\section*{Problem 1: How strain turns with the axes}

\textbf{Lecturer.} Take linear elasticity at small strain. Write $e_1=\varepsilon_{11}$, $e_2=\varepsilon_{22}$, $e_3=\varepsilon_{33}$, $e_4=2\varepsilon_{23}$, $e_5=2\varepsilon_{13}$, $e_6=2\varepsilon_{12}$, with $\sigma_I=C_{IJ}e_J$ and energy density $W=\tfrac12 C_{IJ}e_Ie_J$. Turn the axes, not the crystal, by $\varphi$ about $z$:
\begin{equation}
x'=x\cos\varphi+y\sin\varphi,\qquad y'=-x\sin\varphi+y\cos\varphi .
\end{equation}
Find combinations of the six strains that pick up nothing but a phase.

\textbf{Student.} Six strains mix under sines and cosines. Why should phases suffice?

\subsection*{Solution}

\textbf{Lecturer.} Start with the in-plane components:
\begin{align}
\varepsilon_{11}'-\varepsilon_{22}'&=(e_1-e_2)\cos2\varphi+e_6\sin2\varphi,\\
e_6'&=-(e_1-e_2)\sin2\varphi+e_6\cos2\varphi .
\end{align}
The pair $(e_1-e_2,\,e_6)$ turns like a plane vector, but by $2\varphi$. The pair $(e_5,e_4)$ turns like the vector $(x,y)$, by $\varphi$. Define
\begin{equation}
s=e_1+e_2,\qquad p=(e_1-e_2)+i\,e_6,\qquad q=e_5+i\,e_4 .
\end{equation}
Then
\begin{equation}
s'=s,\quad e_3'=e_3,\quad q'=q\,e^{-i\varphi},\quad p'=p\,e^{-2i\varphi}. \label{phases}
\end{equation}

\textbf{Student.} So two real strains stay put and two complex ones turn. That makes six again.

\section*{Problem 2: What a principal axis leaves}

\textbf{Lecturer.} Sort the terms of $W$ by the phase they acquire, and find which constants survive a fourfold and a threefold axis along $z$.

\textbf{Student.} I can look up both matrices. Why derive them?

\textbf{Lecturer.} Because the sorted form also tells you how each survivor turns, and that is what we need next.

\subsection*{Solution}

\textbf{Lecturer.} $W$ is a real quadratic form in $s,e_3,p,q$. Let a product that acquires $e^{-im\varphi}$ have order $m$. Up to complex conjugation the products are:

\begin{center}
\begin{tabular}{ll}
order & products\\ \hline
0 & $s^2,\ s e_3,\ e_3^2,\ |p|^2,\ |q|^2$\\
1 & $sq,\ e_3q,\ pq^*$\\
2 & $sp,\ e_3p,\ q^2$\\
3 & $pq$\\
4 & $p^2$
\end{tabular}
\end{center}

Order 0 carries five real coefficients. Each other product carries a complex coefficient, which is two real numbers.

\textbf{Student.} Five plus twice eight is 21. That matches a symmetric six-by-six matrix, so nothing is missing.

\textbf{Lecturer.} For a given strain, $W$ has the same value in both sets of axes. A coefficient $Z$ of order $m$ must therefore undo the phase of its product:
\begin{equation}
Z'=Z\,e^{im\varphi}. \label{Z}
\end{equation}
An $n$-fold axis demands $Z'=Z$ at $\varphi=2\pi/n$. So $Z=0$ unless $m$ is a multiple of $n$.

\textbf{Student.} Fourfold: orders 0 and 4 survive, five plus two constants. Threefold: orders 0 and 3, again seven.

\textbf{Lecturer.} Now translate. With a fourfold axis, Laue class $4/m$, the vanishing orders give $C_{22}=C_{11}$, $C_{23}=C_{13}$, $C_{55}=C_{44}$, $C_{26}=-C_{16}$, and no other couplings except $C_{12}$. The energy is
\begin{equation}
\begin{split}
2W={}&\tfrac12(C_{11}+C_{12})s^2+2C_{13}s e_3+C_{33}e_3^2\\
&+C_{44}|q|^2+h|p|^2+\mathrm{Re}(L p^2),
\end{split}\label{tet}
\end{equation}
where
\begin{equation}
\begin{split}
h&=\tfrac14(C_{11}-C_{12}+2C_{66}),\qquad L=a-iC_{16},\\
a&=\tfrac14(C_{11}-C_{12}-2C_{66}).
\end{split}
\end{equation}

\textbf{Student.} And for the threefold axis, class $\bar3$?

\textbf{Lecturer.} Order 4 is gone, so $L=0$, which means $C_{16}=0$ and $C_{66}=\tfrac12(C_{11}-C_{12})$. Instead of $\mathrm{Re}(Lp^2)$ the energy contains
\begin{equation}
2\,\mathrm{Re}(Kpq),\qquad K=C_{15}-iC_{14}. \label{tri}
\end{equation}
Expanding the product gives $C_{24}=-C_{14}$, $C_{25}=-C_{15}$, $C_{46}=-C_{15}$ and $C_{56}=C_{14}$.

\section*{Problem 3: Turning $C_{16}$ away}

\textbf{Lecturer.} In class $4/m$, find every angle that makes $C_{16}'$ vanish, and the constants in the new axes.

\textbf{Student.} I object in advance. A constant of the material cannot disappear because I tilted my head.

\subsection*{Solution}

\textbf{Lecturer.} Let the algebra answer. By (\ref{Z}) with $m=4$, $L'=Le^{4i\varphi}$, whose real and imaginary parts read
\begin{align}
a'&=a\cos4\varphi+C_{16}\sin4\varphi,\\
C_{16}'&=C_{16}\cos4\varphi-a\sin4\varphi. \label{c16}
\end{align}
Setting the second to zero, for $a\neq0$,
\begin{equation}
\tan4\varphi=\frac{C_{16}}{a}=\frac{4C_{16}}{C_{11}-C_{12}-2C_{66}} . \label{angle}
\end{equation}

\textbf{Student.} And if the denominator vanishes?

\textbf{Lecturer.} Then (\ref{c16}) asks for $\cos4\varphi=0$, provided $C_{16}\neq0$. If $a$ and $C_{16}$ both vanish, then $L=0$ and every angle serves. For $L\neq0$ the solutions repeat every $\pi/4$.

\textbf{Student.} But the fourfold axis has period $\pi/2$. So there are two different answers.

\textbf{Lecturer.} There are, and they differ in the sign of $a'$. The modulus of $L$ does not change, so
\begin{equation}
a'=\pm R,\qquad R=\sqrt{a^2+C_{16}^2}.
\end{equation}
The order-0 coefficients are unchanged. That fixes $C_{13}$, $C_{33}$, $C_{44}$, $C_{11}+C_{12}$ and $h$, hence
\begin{equation}
\begin{split}
C_{66}'&=h-a',\\
C_{11}'&=\tfrac12(C_{11}+C_{12})+h+a',\\
C_{12}'&=\tfrac12(C_{11}+C_{12})-h-a'.
\end{split}\label{new}
\end{equation}
If $4\varphi$ is taken between $-\pi/2$ and $\pi/2$, then $a'$ has the sign of $a$, since inserting (\ref{angle}) gives $a'=(R^2/a)\cos4\varphi$.

\textbf{Student.} So where did the seventh number go?

\textbf{Lecturer.} Into the angle. Seven constants in lattice axes carry the same information as six constants plus one orientation. Your objection holds for $R$, which no rotation about $z$ changes. It does not hold for $C_{16}$, which is one component of a plane vector of length $R$.

\textbf{Student.} Does this help with stability? I would test $C_{66}>0$ and $C_{11}>C_{12}$ and go home.

\textbf{Lecturer.} In the new axes those two conditions are the right ones for strains with $s=e_3=q=0$, because $e_1'-e_2'$ and $e_6'$ no longer couple. By (\ref{new}) they say $h-R>0$. In the old axes this becomes
\begin{equation}
C_{66}(C_{11}-C_{12})>2C_{16}^2,\qquad C_{66}>0, \label{stab}
\end{equation}
so with $C_{16}\neq0$ your test in the old axes is too weak.

\section*{Problem 4: Turning $C_{15}$ away}

\textbf{Lecturer.} Do the same for class $\bar3$.

\textbf{Student.} I have seen this one with absolute values, $|\tan3\varphi|=|C_{15}/C_{14}|$. Which sign do I use?

\subsection*{Solution}

\textbf{Lecturer.} Our convention decides it. The coefficient $K$ has order 3, so $K'=Ke^{3i\varphi}$:
\begin{align}
C_{15}'&=C_{15}\cos3\varphi+C_{14}\sin3\varphi,\\
C_{14}'&=C_{14}\cos3\varphi-C_{15}\sin3\varphi .
\end{align}
For $C_{14}\neq0$ the first vanishes when
\begin{equation}
\tan3\varphi=-\frac{C_{15}}{C_{14}},\qquad C_{14}'=\pm\sqrt{C_{14}^2+C_{15}^2}. \label{three}
\end{equation}

\textbf{Student.} If I turn the crystal instead of the axes, $\varphi$ changes sign and so does the formula.

\textbf{Lecturer.} Yes, and the absolute values cover both conventions. A further turn by $\pi/3$ reverses $C_{14}'$ and keeps $C_{15}'=0$. The order-0 constants are untouched, so six constants remain here too.

\section*{Problem 5: Eight classes}

\textbf{Lecturer.} Show that the complete rotational symmetry of a stiffness tensor belongs to one of at most eight types.

\textbf{Student.} There are more Laue classes than eight. You cannot delete crystal classes.

\subsection*{Solution}

\textbf{Lecturer.} I delete none. I ask for the symmetry of the tensor, which can exceed that of the lattice. Inversion leaves every fourth-rank tensor unchanged, so rotations suffice. They form a closed subgroup of the rotation group, and the classification of these subgroups lists the cyclic $C_n$, the dihedral $D_n$, the groups $T$, $O$, $I$ of tetrahedron, octahedron and icosahedron, and the continuous $SO(2)$, $O(2)$, $SO(3)$. Now strike out those that cannot be complete.

\textbf{Student.} Begin with large $n$.

\textbf{Lecturer.} No order exceeds 4. An axis with $n\geq5$ therefore kills orders 1 to 4, and what remains is unchanged by any turn about $z$. This removes $C_n$ and $D_n$ with $n\ge5$, and also $I$, which has fivefold axes.

\textbf{Student.} And $C_4$? Class $4/m$ has no twofold axis across $z$.

\textbf{Lecturer.} Its tensor has one. Use the axes of Problem 3, where $L'$ is real. A half-turn about $x'$ sends $p'\to p'^*$ and $q'\to-q'^*$, which leaves (\ref{tet}) unchanged. So $C_4$ grows to $D_4$. In the axes of Problem 4, $K'$ is imaginary, and the same half-turn sends $p'q'\to-(p'q')^*$, which leaves $\mathrm{Re}(K'p'q')$ unchanged. So $C_3$ grows to $D_3$. With order 0 alone the half-turn is again a symmetry, so $SO(2)$ grows to $O(2)$.

\textbf{Student.} That leaves $T$ as a nuisance.

\textbf{Lecturer.} Its half-turns about $x$, $y$, $z$ remove all couplings except $C_{12}$, $C_{13}$, $C_{23}$. Its threefold axes make these three equal, likewise $C_{11}=C_{22}=C_{33}$ and $C_{44}=C_{55}=C_{66}$. A quarter-turn about $z$ leaves that matrix unchanged, so $T$ grows to $O$. The survivors are
\begin{equation}
C_1,\ C_2,\ D_2,\ D_3,\ D_4,\ O,\ O(2),\ SO(3),
\end{equation}
in words triclinic, monoclinic, orthorhombic, trigonal, tetragonal, cubic, transversely isotropic and isotropic.

\textbf{Student.} You proved ``at most eight''. Does each one occur?

\textbf{Lecturer.} Yes, by the theorem of Forte and Vianello, which I quote here without proof.

\section*{Problem 6: A cut for a PbMoO$_4$ acousto-optic cell}

\textbf{Lecturer.} Sound is to travel in the basal plane of a PbMoO$_4$ cell as a purely longitudinal or a purely transverse wave. Find the cuts. We treat a model crystal with assumed point group $4/m$. Its inversion centre excludes piezoelectric coupling. The assumed constants are $C_{11}=$ 110 GPa, $C_{12}=$ 70 GPa, $C_{66}=$ 35 GPa, $C_{16}=$ −14 GPa, and the assumed density is $\rho=$ 7000 kg/m$^3$.

\textbf{Student.} Why not put the transducer on the $x$ face and be done?

\subsection*{Solution}

\textbf{Lecturer.} Let a plane wave run along $x'$ with amplitude $(U_1,U_2,U_3)$ in the turned axes and speed $v$. The equation of motion gives
\begin{equation}
\rho v^2\begin{pmatrix}U_1\\U_2\end{pmatrix}=
\begin{pmatrix}C_{11}'&C_{16}'\\ C_{16}'&C_{66}'\end{pmatrix}
\begin{pmatrix}U_1\\U_2\end{pmatrix},\qquad \rho v^2U_3=C_{44}U_3 . \label{wave}
\end{equation}
On your $x$ face $\varphi=0$ and $C_{16}'=C_{16}$. The displacement of the quasi-longitudinal wave then makes an angle $\delta$ with the wave normal. Diagonalising (\ref{wave}) with $C_{11}>C_{66}$ gives
\begin{equation}
\tan2\delta=\frac{2C_{16}}{C_{11}-C_{66}},\qquad |2\delta|<\frac{\pi}{2}.
\end{equation}
In the model $|\delta|$ is 10.2 degrees.

\textbf{Student.} So the longitudinal wave is not longitudinal. The pure cut needs $C_{16}'=0$, and that is Problem 3.

\textbf{Lecturer.} Insert the constants in (\ref{angle}). The right side is 1.87, and the angle with $|4\varphi|<\pi/2$ is $\varphi=$ 15.5 degrees. Here $a=$ −7.50 GPa is negative, so this cut, call it A, has $a'=-R$ with $R=$ 15.9 GPa. Cut B lies $\pi/4$ back and has $a'=+R$. Equation (\ref{new}) and $\rho v^2=C_{11}'$ or $C_{66}'$ give:

\begin{center}
\begin{tabular}{lll}
 & cut A & cut B\\ \hline
$\varphi$ (degrees) & 15.5 & −29.5\\
$C_{11}'$ (GPa) & 102 & 133\\
$C_{12}'$ (GPa) & 78.4 & 46.6\\
$C_{66}'$ (GPa) & 43.4 & 11.6\\
$C_{16}'$ (GPa) & 0 & 0\\
longitudinal speed (m/s) & 3810 & 4370\\
in-plane transverse speed (m/s) & 2490 & 1290
\end{tabular}
\end{center}

\textbf{Student.} Two columns for one crystal. Which one is the true tensor?

\textbf{Lecturer.} Both, in axes $\pi/4$ apart. The choice matters for the cell: cut B has the faster longitudinal and the slower in-plane transverse wave. The smaller $C_{66}'$ equals $h-R$ and is positive, so the model passes (\ref{stab}).

\textbf{Student.} Could a third cut be hiding between them?

\textbf{Lecturer.} Not in the basal plane. By (\ref{wave}) a purely longitudinal wave needs $C_{16}'=0$, and since $R\neq0$ the zeros are spaced by $\pi/4$. The fourfold axis carries each of them into A or B.

The plot below shows $C_{11}'$, $C_{66}'$ and $C_{16}'$ over a quarter-turn of the axes, with the model constants held at $C_{11}=$ 110 GPa, $C_{12}=$ 70 GPa, $C_{66}=$ 35 GPa and $C_{16}=$ −14 GPa. The curve of $C_{16}'$ crosses zero only at cuts A and B. There the other two constants take their extreme values: at A $C_{11}'$ is smallest and $C_{66}'$ largest, and at B it is the other way round.

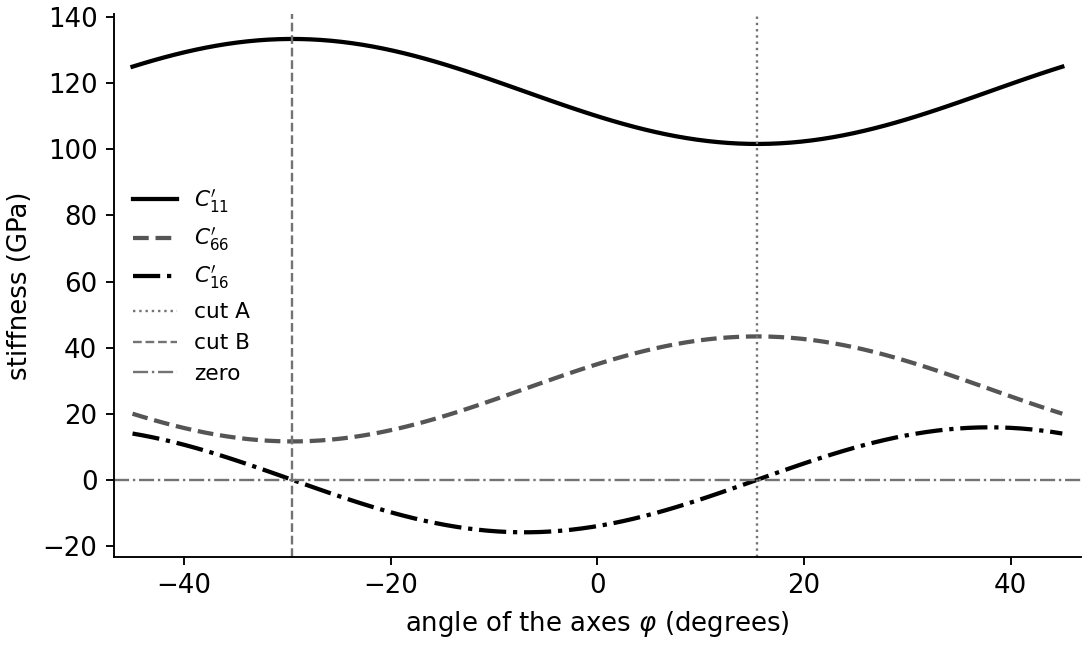

\textbf{Student.} One last complaint. My colleague mounted the same crystal and found the angle with the opposite sign.

\textbf{Lecturer.} If your colleague's axes differ from yours by a half-turn about $x$, then $e_6$ changes sign, and with it $C_{16}$ and, by (\ref{angle}), $\varphi$. The physical cut is the same. So quote the sense of $z$ and $y$ with the angle: six constants describe the stiffness, and the angle ties them to the lattice.